RESISTIVITY OF INTERCALATION-DOPED MULTILAYER GRAPHENE

Intercalation places sheets of guest molecules between the layers of a graphene stack. The in-plane resistivity of the stack is derived below from three quantities: how many carriers each layer holds, how far a carrier travels before it loses its direction, and how much thickness each layer takes up. At each "Predict", write down an answer before reading on.

Premises and conventions

The electron charge is −e with e > 0, h is Planck's constant and ħ = h/2π. The letter c denotes the mean spacing of the graphene layers, so a stack of N layers is assigned the thickness t = Nc. The density n is the number of carriers per unit area of one layer. Energies are measured from the Dirac point, where the two bands touch. The chemical potential is μ, and E_F is its magnitude at zero temperature.

P1. Bands. Each layer has two conical bands, E = ±ħv_F k, where k is the magnitude of the in-plane wave vector measured from the apex and v_F is a constant speed. Each state is fourfold degenerate, with two spins and two valleys. Doping moves μ and leaves the bands unchanged.

P2. Decoupled layers. No carrier passes from one layer to another, and the intercalant carries no current. The contacts apply the same in-plane electric field to every layer.

P3. Equal layers. All layers have the same density n and the same scattering.

P4. Transport. The carriers are independent and obey the Boltzmann equation, taken to first order in a steady, uniform field ℰ, with no magnetic field. With k_F the Fermi wave number and λ the mean free path, both defined below, we require k_F λ ≫ 1. The length L and width W of the line are much greater than λ, and the layers are treated as unbounded.

P5. Scattering. Collisions are elastic. The rate at which a carrier's velocity is turned through an angle between θ and θ + dθ, summed over final valleys, is w(θ)dθ. The function w is even in θ and may depend on energy. It is the same for every initial direction, spin and valley.

P6. Degeneracy. The temperature T satisfies k_B T ≪ E_F, with k_B Boltzmann's constant. Steps 1 to 6 use the limit T → 0, and Step 7 derives the leading correction.

Step 1. What the intercalant fixes

Let one gap in every s be filled with intercalant; s is called the stage. Neighbouring graphene planes are a distance d₁ apart across a filled gap and d₀ apart across an empty one. An intercalant sheet holds n_m molecules per unit area, and each molecule takes on average δ electrons from the otherwise neutral graphene.

Predict: what are c and n?

One period of the stack contains s graphene layers, one filled gap and s − 1 empty gaps. The period is neutral, so its layers hold δn_m holes per unit area, shared equally by P3. Therefore

c = [d₁ + (s − 1)d₀]/s,   n = δn_m/s.   (1)

For a donor, δ counts the electrons given up by a molecule, and n is a density of electrons.

Step 2. Counting states

Predict: if n is multiplied by four, by what factor does E_F grow?

With periodic boundary conditions, a layer of area A has one wave vector in each area (2π)²/A of the wave-vector plane. At T = 0 the electrons in the upper cone, or the holes in the lower cone, fill a disc of radius k_F. Including the degeneracy of 4,

n = 4·πk_F²/(2π)² = k_F²/π.

Solving for k_F and using P1,

k_F = √(πn),   E_F = ħv_F √(πn).   (2)

Four times the density thus doubles E_F. The chemical potential is +E_F for electrons and −E_F for holes.

The same count gives E²/(πħ²v_F²) states per unit area between the Dirac point and the energy E. Its derivative with respect to |E| is the density of states per unit area,

D(E) = 2|E|/(πħ²v_F²) = 2k/(πħv_F).   (3)

The group velocity, the gradient of E in the wave-vector plane divided by ħ, has magnitude v_F in both cones. It is parallel to the wave vector in the upper cone and antiparallel in the lower. We label the states of a given energy by the angle φ between their velocity and the x axis. They are spread evenly over φ, and one calculation then serves both cones.

Step 3. The response to a field

Let the field point along x. Write the electron occupation as f = f₀ + g, where f₀(E) is the Fermi function and g is of first order in ℰ. The field changes the wave vector at the rate dk_x/dt = −eℰ/ħ, so the steady Boltzmann equation is

−(eℰ/ħ) ∂f/∂k_x = C,

where C is the rate of change of f due to collisions. To first order, f on the left is replaced by f₀. The chain rule gives ∂f₀/∂k_x = ħv_F cos φ (∂f₀/∂E).

Predict: does the Pauli principle leave a factor 1 − f in C?

Take two states a and b of equal energy. By P5 the rates from a to b and from b to a are equal, so the net flow into a is proportional to

f_b(1 − f_a) − f_a(1 − f_b) = f_b − f_a.

The products cancel, and no such factor remains. The equilibrium part f₀ also cancels, because the two energies are equal. With θ running from −π to π, the equation becomes

−eℰv_F cos φ (∂f₀/∂E) = ∫ w(θ)[g(φ + θ) − g(φ)] dθ.   (4)

Predict: what angular form should g have, and do all collisions count equally in limiting it?

The left side varies as cos φ, so try g = B cos φ, with B a function of energy. Use

cos(φ + θ) − cos φ = −cos φ (1 − cos θ) − sin φ sin θ.

The term in sin θ integrates to zero because w is even. The right side of (4) is then −(B/τ) cos φ, where

1/τ = ∫ w(θ)(1 − cos θ) dθ,   λ = v_F τ.   (5)

These relations define the transport time τ and the mean free path λ. Collisions do not count equally: the weight 1 − cos θ is 0 for forward scattering and 2 for a reversal. Matching the two sides of (4) gives B = eℰλ(∂f₀/∂E), that is,

g = eℰλ (∂f₀/∂E) cos φ.   (6)

Since ∂f₀/∂E is negative, there are fewer electrons moving along the field and more moving against it, as their negative charge requires.

Predict: for w(θ) = (1 + cos θ)/(2πτ₀), how does λ compare with the mean distance between collisions?

The total collision rate is the integral of w, which is 1/τ₀, so that distance is v_F τ₀. In (5) the angular factor is (1 + cos θ)(1 − cos θ) = sin²θ, whose integral is π. Hence τ = 2τ₀, and λ is twice the distance between collisions. In all that follows, λ means the transport length of (5).

Step 4. The conductivity of one layer

The equilibrium distribution carries no current, because the velocities at each energy average to zero. The current per unit width is therefore

j = −e ∫ D(E) ⟨v_F cos φ · g⟩ dE,

where the brackets denote the average over φ and the integral covers both cones. Insert (6) and use ⟨cos²φ⟩ = 1/2. The sheet conductivity σ₂ = j/ℰ is

σ₂ = (e²v_F/2) ∫ D(E) λ(E) (−∂f₀/∂E) dE.   (7)

Predict: will v_F survive when σ₂ is written in terms of n and λ?

As T → 0, the weight −∂f₀/∂E becomes a delta function at μ. By (3), the density of states there is 2k_F/(πħv_F) for either sign of doping, and v_F cancels. From here on λ stands for its value at the Fermi level:

σ₂ = e²k_F λ/(πħ) = (2e²/h) k_F λ = (2e²/h) λ√(πn).   (8)

The factor 2 is the degeneracy 4 multiplied by the angular average 1/2.

To read (8) as a Drude formula, set σ₂ = ne²τ/m and solve for m. The result is m = ħk_F/v_F, which grows as √n. This is why the conductivity at fixed τ rises as √n and not in proportion to n.

Step 5. From one layer to the stack

Predict: does the resistivity depend on the number of layers?

By P2 the layers are conductors in parallel, and by P3 they carry equal currents. A line of width W carries the total current NσℰW with σ = σ₂, through the cross-section Wt = WNc. The current per unit area of cross-section is σ₂ℰ/c, so N cancels and the resistivity is ρ = c/σ₂. With (8),

ρ = hc/(2e²λ√(πn)),   with E_F = ħv_F √(πn).   (9)

This is the in-plane resistivity under P1 to P6, for electrons or holes. The units agree: h/e² is a resistance, λ√(πn) is a pure number and c is a length.

A line of length L has the resistance

R = ρL/(Wt) = L/(WNσ₂).   (10)

No condition relating t to λ was needed, because by P2 a carrier has no motion across the layers. At fixed n, λ and c, a thinner stack has the same resistivity.

Step 6. When doping lowers the resistivity

Predict: does (9) guarantee that more carriers give a lower ρ?

It does not, because λ can depend on n. At fixed c and λ, the resistivity falls as 1/√n. Consider instead a fixed set of dilute scatterers whose matrix element is independent of k. Fermi's golden rule, valid for weak scattering, makes w proportional to the density of final states, and so to k_F by (3). Then λ is proportional to 1/k_F, the product k_F λ is constant, and the added carriers leave σ₂ unchanged.

Intercalation also changes c. Compare the doped stack with a reference stack that obeys the same premises and has the parameters c_r, n_r and λ_r. Dividing (9) by its counterpart gives

ρ/ρ_r = (c/c_r)(λ_r/λ)√(n_r/n).   (11)

The doped stack has the lower resistivity if its mean free path exceeds the break-even value

λ* = λ_r (c/c_r)√(n_r/n).   (12)

For two lines with the same L, W and N, the spacing drops out of (10), and the ratio of resistances is

R/R_r = (λ_r/λ)√(n_r/n).   (13)

Equation (11) thus compares lines of equal thickness, and (13) compares lines with equal numbers of layers.

Step 7. The leading effect of temperature

For this step, add the premises that λ is independent of energy and temperature and that the transferred charge is fixed.

Predict: does thermal smearing raise or lower ρ?

For a function G that is smooth near μ, the Sommerfeld expansion gives, to second order in T,

∫ G(E)(−∂f₀/∂E) dE = G(μ) + (π²/6)(k_B T)² G″(μ).

The functions needed here are not smooth at E = 0. The weight at that energy is of order exp(−|μ|/k_B T), so it adds no term to the series in powers of T.

The net electron density is the number of electrons in the upper cone minus the number of holes in the lower cone, per unit area. Integration by parts puts it in the form above with G = E|E|/(πħ²v_F²). Its magnitude stays equal to n = E_F²/(πħ²v_F²), so

E_F² = μ² + (π²/3)(k_B T)²,

and to second order

|μ| = E_F [1 − (π²/6)(k_B T/E_F)²].

In (7) the function G is proportional to |E|, whose second derivative vanishes at μ. Hence σ₂ is proportional to |μ|, and to the same order

ρ(T)/ρ(0) = 1 + (π²/6)(k_B T/E_F)².   (14)

Smearing raises ρ, because the chemical potential moves toward the Dirac point to keep the charge fixed.

Step 8. Numerical illustration: a model of MoCl₅-intercalated multilayer graphene

Assume that the MoCl₅ sheets act as acceptors and that P1 to P6 hold, with the layers decoupled across both filled and empty gaps. The following parameters are all assumed, so the results belong to the model and are not measured properties of the material.

Stage: s = 2
Spacing across an empty gap: d₀ = 0.35 nm
Spacing across a filled gap: d₁ = 0.95 nm
Molecules per unit area of a sheet: n_m = 2 × 10¹⁴ cm⁻²
Electrons taken per molecule: δ = 0.3
Band speed: v_F = 10⁶ m/s
Mean free path: λ = 50 nm

Predict: work out c, n, E_F and ρ, in that order.

Equation (1) gives c = 0.650 nm and a hole density n = 3.00 × 10¹³ cm⁻². Equation (2) gives k_F = 0.971 nm⁻¹ and E_F = 0.639 eV, with the Fermi level below the Dirac point. The product k_F λ is 48.5, which meets the requirement of P4. By (8), one layer has the sheet resistance 1/σ₂ = 266 Ω. Equation (9) then gives

ρ = 1.73 × 10⁻⁷ Ω m = 17.3 µΩ cm.

Take a line of N = 20 layers, with width W = 2 µm and length L = 100 µm. Its thickness is 13 nm, its width is 40 mean free paths, and (10) gives R = 665 Ω. At T = 300 K the ratio k_B T/E_F is 0.0405, and (14) raises ρ by 0.27 percent.

Now take an unintercalated reference stack with c_r = d₀, an assumed density n_r = 10¹² cm⁻² and an assumed mean free path λ_r = 100 nm. It has k_F λ = 17.7, and at T → 0 its resistivity is ρ_r = 25.5 µΩ cm.

Predict: the intercalated stack has more carriers, a shorter mean free path and a wider spacing. Which stack has the lower resistivity?

In (11), the spacing contributes a factor 1.86, the mean free path a factor 2 and the density a factor 0.183. Their product is ρ/ρ_r = 0.678, so the intercalated stack has the lower resistivity. At equal numbers of layers, (13) gives the smaller ratio R/R_r = 0.365. By (12), the intercalated model keeps its advantage at equal thickness as long as its mean free path stays above λ* = 33.9 nm.

The intercalated stack is compared with the reference in the figure, at equal thickness by (11) and at equal numbers of layers by (13), as λ varies with c, n and the reference (λ_r = 100 nm) held fixed. Both ratios fall as 1/λ, and the wider spacing keeps ρ/ρ_r above R/R_r by the factor c/c_r = 1.86. The curves therefore cross 1 at different points, ρ/ρ_r at λ* and R/R_r already at 18.3 nm, and the assumed λ = 50 nm lies beyond both.

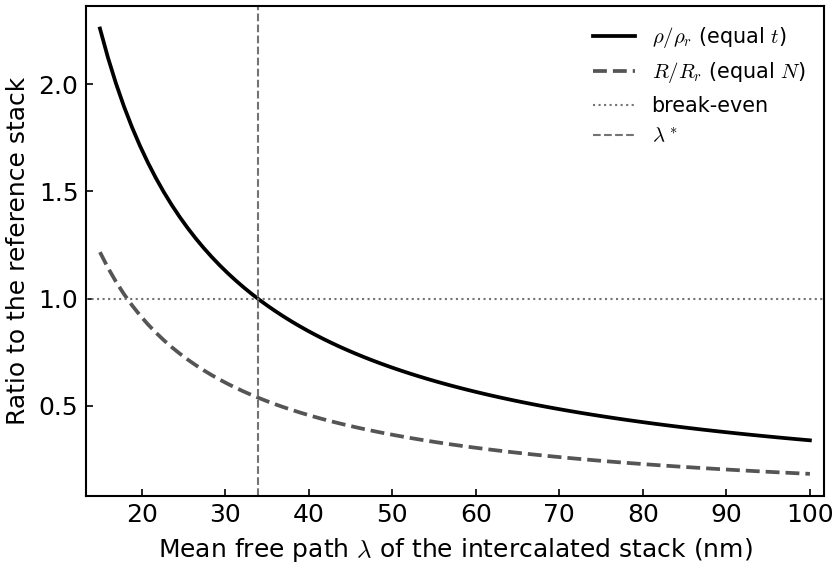

